# Steady withdrawal limit of a liquefied-gas cylinder

## Problem and conventions

A cylinder of liquefied gas supplies chlorine trifluoride vapour for a chamber clean, and the delivery system requires a pressure of at least $P_{\min}$ at the cylinder outlet. I want the greatest molar flow that the cylinder can hold steadily under this condition. I derive it twice for a pure substance with an ideal vapour, zero liquid volume and constant latent heat: first from the energy balance of an open vessel, then from the partition function of a closed one. The numbers afterwards belong to a model liquid with assumed parameters.

Both derivations start from four premises.

- **S1.** The cylinder is rigid, has volume $V$, and holds one pure substance as liquid and vapour. Both phases are present throughout, and no solid forms.
- **S2.** The contents are in internal equilibrium at one temperature $T$ and one pressure $P$. Gravity, surface energy and the kinetic energy of bulk flow are left out.
- **S3.** Heat enters from surroundings at the fixed temperature $T_a$ at the rate $\dot Q=UA\,(T_a-T)$. The conductance $UA$ is a positive constant, and there is no other heat source.
- **S4.** Vapour leaves without droplets, in the state it has inside the cylinder, at the molar rate $\dot n$, counted positive outward. The condition $P\ge P_{\min}$ applies to this state.

By *steady* I mean that $T$ and $P$ stay constant while the amount of liquid falls. Temperatures and pressures are absolute. The molar latent heat $L$ is the heat absorbed when one mole of liquid turns reversibly into vapour at constant $T$ and $P$. The gas constant is $R=N_Ak$, with $N_A$ the Avogadro constant and $k$ the Boltzmann constant. I write $P_a=P_{\rm sat}(T_a)$ for the saturation pressure at ambient temperature and require $0<P_{\min}<P_a$.

For an ideal vapour, a liquid whose volume is set to zero and a constant $L$, the result to be derived is

$$\dot n_{\max}=\frac{UA}{L}\,(T_a-T_{\min}),\tag{1}$$

$$\frac1{T_{\min}}=\frac1{T_a}+\frac RL\ln\frac{P_a}{P_{\min}}.\tag{2}$$

## Route 1: energy balance of the open cylinder

### Amounts of the two phases

I take the inside of the cylinder as a control volume. It holds $n_l$ moles of liquid and $n_g$ moles of vapour, with molar volumes $v_l<v_g$, molar energies $u_l,u_g$ and molar enthalpies $h_l,h_g$. Heat absorbed reversibly at constant pressure equals the change of enthalpy, so $L=h_g-h_l$.

In a steady state all these molar quantities are constant. Conservation of matter and the fixed volume $V=n_lv_l+n_gv_g$ give two linear equations,

$$\frac{dn_l}{dt}+\frac{dn_g}{dt}=-\dot n,\qquad v_l\frac{dn_l}{dt}+v_g\frac{dn_g}{dt}=0,$$

whose solution is

$$\frac{dn_l}{dt}=-\dot n\,\frac{v_g}{v_g-v_l},\qquad \frac{dn_g}{dt}=\dot n\,\frac{v_l}{v_g-v_l}.\tag{3}$$

The liquid thus evaporates faster than vapour is delivered, and the excess fills the space that the liquid vacates.

### Heat needed per mole delivered

Each mole that leaves carries its energy $u_g$, and the contents do the work $Pv_g$ to push it out. The rigid wall does no work. The first law for the energy $E$ of the contents is therefore

$$\frac{dE}{dt}=\dot Q-\dot n\,h_g.\tag{4}$$

I write $E=n_lh_l+n_gh_g-PV$. The product $PV$ is constant in a steady state, so (3) gives

$$\frac{dE}{dt}=-\dot n\,\frac{v_gh_l-v_lh_g}{v_g-v_l}.$$

When I insert this in (4), the terms in $v_lh_g$ cancel and I am left with

$$\dot Q=\dot n\,L\,\frac{v_g}{v_g-v_l}.\tag{5}$$

### Pressure as a function of temperature

By S2 the two phases have equal molar Gibbs energies, $g_l=g_g$, at each point of the saturation curve. For either phase $dg=-s\,dT+v\,dP$, with $s$ the molar entropy. Equating the two differentials along the curve gives $(v_g-v_l)\,dP=(s_g-s_l)\,dT$. Since $g=h-Ts$, the equality of the Gibbs energies also gives $s_g-s_l=L/T$. Together they yield the Clapeyron equation,

$$\frac{dP_{\rm sat}}{dT}=\frac{L}{T\,(v_g-v_l)}.\tag{6}$$

Here I add three premises about the substance.

- **A1.** The vapour is an ideal gas, $v_g=RT/P$, with a positive molar heat capacity $c_v$ at constant volume.
- **A2.** The liquid volume is set to zero, $v_l=0$.
- **A3.** The latent heat is constant over the temperatures considered.

With A1 and A2, equation (6) becomes $d\ln P_{\rm sat}/dT=L/(RT^2)$. With A3 I integrate it from $T$ to $T_a$:

$$\ln\frac{P_a}{P_{\rm sat}(T)}=\frac LR\left(\frac1T-\frac1{T_a}\right).\tag{7}$$

### The greatest flow

Under A2, equation (5) reduces to $\dot Q=\dot nL$. Setting this equal to the heat inflow of S3 fixes the steady temperature that belongs to a given flow:

$$T_s=T_a-\frac{\dot nL}{UA}.\tag{8}$$

The steady temperature falls as the flow rises, and by (7) the pressure falls with it. The delivery condition is therefore equivalent to $T_s\ge T_{\min}$, where $T_{\min}$ is defined by $P_{\rm sat}(T_{\min})=P_{\min}$. Putting $P_{\min}$ into (7) and solving for the reciprocal temperature gives (2). By (8), the inequality $T_s\ge T_{\min}$ reads $\dot n\le(UA/L)(T_a-T_{\min})$, and the case of equality is (1).

### Stability of the steady state

I still need to show that a cylinder opened at ambient temperature moves towards this state without undershooting it. I keep A1 to A3, let $T$ vary, and assign no heat capacity to the wall. With $v_l=0$ I have $h_l=u_l$ and $u_g-u_l=L-RT$. For the total amount $n=n_l+n_g$ the energy is

$$E=n\,u_l(T)+n_g\,(L-RT),\qquad n_g=\frac{P_{\rm sat}(T)\,V}{RT}.$$

It is a function of $n$ and $T$, so $dE/dt=-\dot n\,u_l+C\,dT/dt$ with $C=(\partial E/\partial T)_n$. Because $h_g-u_l=L$, equation (4) becomes

$$C\,\frac{dT}{dt}=UA\,(T_a-T)-\dot nL.\tag{9}$$

To find the sign of $C$, I set $x=L/(RT)$ and $c_l=du_l/dT$. Equation (7) gives $dn_g/dT=n_g(x-1)/T$, and hence $C=nc_l+n_gR\,[(x-1)^2-1]$. A constant $L$ means that $h_g$ and $u_l$ have the same slope, so $c_l=c_v+R$. Then

$$C=n_lc_l+n_gc_v+n_gR\,(x-1)^2>0.$$

For a constant flow the right side of (9) is $-UA\,(T-T_s)$. Starting from $T_a$, the solution is

$$T(t)-T_s=(T_a-T_s)\,e^{-\Theta(t)},\qquad \Theta(t)=\int_0^t\frac{UA}{C}\,dt'.\tag{10}$$

Since $\Theta$ increases with time, the temperature falls monotonically towards $T_s$ and stays above it. A flow $\dot n\le\dot n_{\max}$ therefore meets the delivery condition for as long as liquid remains. For a larger flow, $T_s$ lies below $T_{\min}$, and $(T_{\min}-T_s)/(T_a-T_s)=(\dot n-\dot n_{\max})/\dot n$. Provided the liquid lasts, the pressure then passes through $P_{\min}$ when $\Theta=\ln[\dot n/(\dot n-\dot n_{\max})]$.

## Route 2: partition function of a closed system

### Withdrawal as an expansion

For the second derivation I use none of equations (3) to (10). I attach to the outlet an insulated tube, closed by a frictionless piston whose load sets the pressure $P$. Molecules in the tube count as delivered. The cylinder loses vapour in its own state, as S4 requires, but cylinder and tube together form a closed system of $N$ molecules. Its volume $\mathcal V$ grows as the piston recedes, and by S2 the expansion passes through equilibrium states.

I describe the molecules by the following model.

- **B1.** Translation is classical. Each molecule has mass $m$ and an internal partition function $q(T)$ that is the same in both phases. Molecules of the vapour do not interact.
- **B2.** Each molecule of the liquid occupies a cell of its own and moves independently of the others. The cells take no volume from the vapour.
- **B3.** At a distance $r$ from the centre of its cell, a molecule has the potential energy $\varphi(r)=-\varepsilon+P_0\,(4\pi r^3/3)$, measured from its value in the vapour and defined for all $r$. The well depth $\varepsilon$ and the coefficient $P_0$, which has the dimension of a pressure, are positive constants.
- **B4.** I take the macroscopic limit, $N\to\infty$ at fixed $\mathcal V/N$.

### Counting the states

With the thermal wavelength $\lambda=\sqrt{2\pi\hbar^2/(mkT)}$, one vapour molecule has the partition function $q\mathcal V/\lambda^3$. For one molecule in a cell I substitute $w=4\pi r^3/3$ in the configuration integral:

$$z=\frac q{\lambda^3}\int_0^\infty e^{-\varphi/kT}\,4\pi r^2\,dr=\frac q{\lambda^3}\,e^{\varepsilon/kT}\int_0^\infty e^{-P_0w/kT}\,dw=\frac q{\lambda^3}\,\frac{kT}{P_0}\,e^{\varepsilon/kT}.$$

Suppose that $j$ molecules are in the vapour. Their indistinguishability contributes a factor $1/j!$. For the remaining $N-j$ molecules, the corresponding factor cancels against the $(N-j)!$ ways of placing them in the cells. Summing over all divisions between the phases, I obtain

$$Z=\sum_{j=0}^N\frac1{j!}\left(\frac{q\mathcal V}{\lambda^3}\right)^{j}z^{N-j}=z^N\sum_{j=0}^N\frac{a^j}{j!},\tag{11}$$

where

$$a=\rho\mathcal V,\qquad \rho(T)=\frac{q}{\lambda^3z}=\frac{P_0}{kT}\,e^{-\varepsilon/kT}.$$

The mass and the internal partition function have cancelled from $\rho$.

The last sum in (11) equals $e^a(1-\delta)$, where $\delta$ is the total of the Poisson weights $p_j=e^{-a}a^j/j!$ for $j>N$. I take $f=a/N<1$ and bound this tail. For $j\ge N$ the factor $f^{N-j}$ is at least 1, so

$$\delta\le\sum_{j=0}^\infty p_j\,f^{N-j}=f^Ne^{N-a}=e^{-N(f-1-\ln f)}.$$

The quantity $f-1-\ln f$ is positive for $0<f<1$. The derivative $d\delta/da=p_N$ obeys the same bound. Under B4 the tail therefore drops out of $\ln Z$ and its first derivatives, leaving

$$\ln Z=N\ln z(T)+\rho(T)\,\mathcal V.\tag{12}$$

The number of vapour molecules then has a Poisson distribution with mean $a$. This identifies $\rho$ as the number density of the vapour and $f$ as the fraction of molecules in it. My condition $f<1$ is thus the requirement of S1 that liquid remain.

### Pressure and heat from the free energy

The Helmholtz free energy is $-kT\ln Z$. Its volume derivative gives the pressure:

$$P=kT\,\frac{\partial\ln Z}{\partial\mathcal V}=\rho kT=P_0\,e^{-\varepsilon/kT}.\tag{13}$$

This pressure depends on neither $N$ nor $\mathcal V$ while both phases are present, so it is the saturation pressure of the model.

The temperature derivative gives the entropy. By (12) and (13), $kT\ln Z=NkT\ln z+P\mathcal V$, and $dP/dT=\rho\varepsilon/T$. Hence

$$S=\frac{\partial(kT\ln Z)}{\partial T}=Nk\,\frac{d(T\ln z)}{dT}+\frac{\varepsilon}{T}\,\rho\mathcal V.\tag{14}$$

The first term is constant during an isothermal expansion of the closed system. When the piston sweeps out $d\mathcal V$, the system therefore absorbs the heat $T\,dS=\varepsilon\rho\,d\mathcal V$, and $\rho\,d\mathcal V$ molecules pass from liquid to vapour. The heat per molecule evaporated is $\varepsilon$ at every temperature. By the definition of the latent heat,

$$L=N_A\varepsilon.$$

The number of vapour molecules inside the cylinder itself stays at $\rho V$, so every added vapour molecule is a delivered one: $N_A\dot n=\rho\,d\mathcal V/dt$. The contents remain in internal equilibrium and receive heat at their own temperature, so $T\,dS/dt$ equals the heat inflow of S3. This gives

$$UA\,(T_a-T)=\varepsilon\rho\,\frac{d\mathcal V}{dt}=L\,\dot n.\tag{15}$$

### Maximising over the load

In this route the control variable is the load on the piston. Inverting (13), with $\varepsilon/k=L/R$, gives the temperature that a load $P<P_0$ imposes:

$$\frac1{T(P)}=\frac RL\ln\frac{P_0}{P}.\tag{16}$$

Equation (15) then gives the flow as a function of the load,

$$\dot n(P)=\frac{UA}{L}\left[T_a-\frac{L}{R\ln(P_0/P)}\right],\qquad \frac{d\dot n}{dP}=-\frac{UA}{RP\,\ln^2(P_0/P)}<0.$$

The flow is zero at $P=P_a$ and rises monotonically as the load is reduced. On the allowed interval $P_{\min}\le P\le P_a$, its maximum therefore lies at $P_{\min}$, where it takes the value (1) with $T_{\min}=T(P_{\min})$.

It remains to eliminate $P_0$. I write (16) once for $P_{\min}$ and once for $P_a$, where the temperature is $T_a$, and subtract:

$$\frac1{T_{\min}}-\frac1{T_a}=\frac RL\left(\ln\frac{P_0}{P_{\min}}-\ln\frac{P_0}{P_a}\right)=\frac RL\ln\frac{P_a}{P_{\min}}.$$

This is (2), which completes the second derivation.

## Numbers for a model cylinder

I represent the chlorine trifluoride supply by a model liquid with an assumed latent heat of 28 kJ/mol and an assumed saturation pressure of 150 kPa at the given ambient temperature of 295 K. The cylinder has an assumed conductance of 5 W/K, and I take the molecular mass as 92.45 amu. All results below are the model's. In route 2 these parameters correspond to a well depth of 0.290 eV and a coefficient $P_0$ of 1.36 × 10¹⁰ Pa.

Equations (1) and (2) give the following limits for four choices of the delivery pressure.

| $P_{\min}$ (kPa) | $T_{\min}$ (K) | Heat inflow (W) | $\dot n_{\max}$ (mol/s) |
|---|---|---|---|
| 120 | 289.3 | 28.3 | 0.00101 |
| 90 | 282.4 | 63.2 | 0.00226 |
| 60 | 273.1 | 110 | 0.00391 |
| 30 | 258.5 | 182 | 0.00651 |

From here on I fix $P_{\min}$ at 60 kPa. At the limit the liquid is then 21.9 K below ambient, and the mass flow is 0.362 g/s.

Suppose that the clean demands 0.006 mol/s, which exceeds this limit. By (8) and (7), the steady state for that demand would lie at 261.4 K and 34.6 kPa, below the required pressure. Solving (1) for the conductance shows that the demand needs at least 7.66 W/K.

Equation (16) shows that $T_{\min}$ depends on the substance and on $P_{\min}$ but not on $T_a$: in (2), a change of $T_a$ is cancelled by the accompanying change of $P_a$. The limit is therefore linear in $T_a$, with slope $UA/L$. At the original conductance, the same demand is met with surroundings at 306.7 K or above.

The delivery pressure $P_{\min}$ is varied in the plot, which shows the limit (1) for the same model liquid in three cases: the original 5 W/K and 295 K, the conductance alone raised to 7.66 W/K, and the surroundings alone warmed to 306.7 K. The original curve meets the demand of 0.006 mol/s only up to 34.6 kPa and falls to zero at $P_a$. The larger conductance multiplies this curve by a constant factor, whereas the warmer surroundings shift it upward by a constant amount, and either change moves the crossing with the demand to the required 60 kPa.

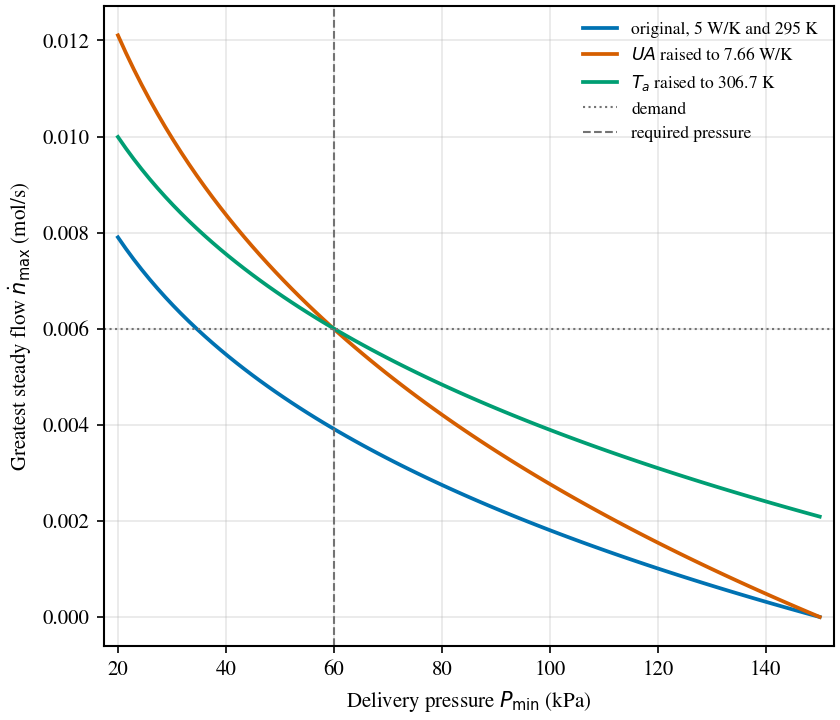

## What each route assumes

### Premises common to both

Both routes use S1 to S4, so their agreement is no test of those premises. Premise S2 makes the outlet pressure the saturation pressure at the same temperature that drives the heat inflow. Premise S3 supplies the one rate law in either derivation, and with it the factor $UA$ in (1). The amount of liquid and the cylinder volume are absent from (1) and (2) at a given $UA$.

The constancy of $UA$ can be relaxed. If the pressure is held at $P_{\min}$, the temperature stays at $T_{\min}$ and the left side of (9) vanishes. Equation (1) then holds at each instant with the current value of $UA$, even if that value changes as the liquid level falls.

### Route 1

The first route uses the first law for an open system and the equality of Gibbs energies at coexistence. It needs no molecular model, and (5) and (6) hold before any of A1 to A3 is imposed. I can therefore drop A2 or A3 separately and calculate the change.

**Finite liquid volume.** I keep A1 and A3 and give the liquid a constant molar volume $v_l$. Equation (6) is then linear in the reciprocal temperature:

$$\frac{d(1/T)}{dP}=\frac{v_l}{L}\,\frac1T-\frac{R}{LP}.$$

The integrating factor $e^{-v_lP/L}$ gives

$$\frac1{T_{\min}}=\frac{e^{-v_l(P_a-P_{\min})/L}}{T_a}+\frac RL\int_{P_{\min}}^{P_a}e^{-v_l(P-P_{\min})/L}\,\frac{dP}{P}.$$

By (5), the flow is $(UA/L)(T_a-T)\,[1-v_lP/(RT)]$. For $L>RT$, equation (6) makes $P/T$ increase with $T$, so both variable factors fall as the temperature rises, and the maximum remains at $P_{\min}$. With an assumed $v_l$ of 50 cm³/mol, the limit is 0.00390 mol/s, which is 0.32 percent below the value from (1).

**Variable latent heat.** I keep A1 and A2 and take $L(T)=L_a+\Delta c\,(T-T_a)$, positive over the range considered. Here $L_a$ is the latent heat at ambient temperature, and $\Delta c$ is a constant difference between the molar heat capacities of vapour and liquid at constant pressure. Integration of $d\ln P_{\rm sat}/dT=L(T)/(RT^2)$ replaces (2) by

$$\ln\frac{P_a}{P_{\min}}=\frac{L_a-\Delta c\,T_a}{R}\left(\frac1{T_{\min}}-\frac1{T_a}\right)+\frac{\Delta c}{R}\ln\frac{T_a}{T_{\min}}.$$

The steady flow $UA\,(T_a-T)/L(T)$ has the temperature derivative $-UA\,L_a/L(T)^2$, which is negative, so the maximum again lies at $T_{\min}$. With $L_a$ equal to the earlier latent heat and an assumed $\Delta c$ of −50 J/(mol K), the root is 273.5 K. The limit becomes 0.00370 mol/s, which is 5.4 percent below the value from (1). For these parameters, dropping A3 changes the limit more than dropping A2.

### Route 2

The second route uses the canonical ensemble, the relation between heat and entropy along a path of equilibrium states, and the model B1 to B4. It obtains the ideal-gas law from the absence of interactions in B1, and it builds in the zero liquid volume through B2. It treats expansion at constant temperature, so the statement about stability rests on route 1.

The constant latent heat comes from the cubic well of B3. To see this, I replace the well by $\varphi=-\varepsilon+br^\nu$, with positive constants $b$ and $\nu$. The configuration integral becomes

$$\int_0^\infty e^{-\varphi/kT}\,4\pi r^2\,dr=\frac{4\pi}{\nu}\,\Gamma\!\left(\frac3\nu\right)\left(\frac{kT}{b}\right)^{3/\nu}e^{\varepsilon/kT}.$$

The steps leading to (13) now give $P\propto T^{1-3/\nu}e^{-\varepsilon/kT}$. The volume-dependent part of the entropy is still $\mathcal V\,dP/dT$, so the heat per molecule evaporated is $(T/\rho)\,dP/dT$, and

$$L(T)=N_A\varepsilon+\left(1-\frac3\nu\right)RT.$$

Within this family of wells, the latent heat is constant precisely when $\nu=3$. Any other exponent gives the linear $L(T)$ treated under route 1, with $\Delta c=(1-3/\nu)R$. Premises B1, B2 and B3 thus supply, in molecular terms, the properties that A1, A2 and A3 impose on the bulk phases, and either set leads to (1) and (2) for $0<P_{\min}<P_a$ while liquid remains.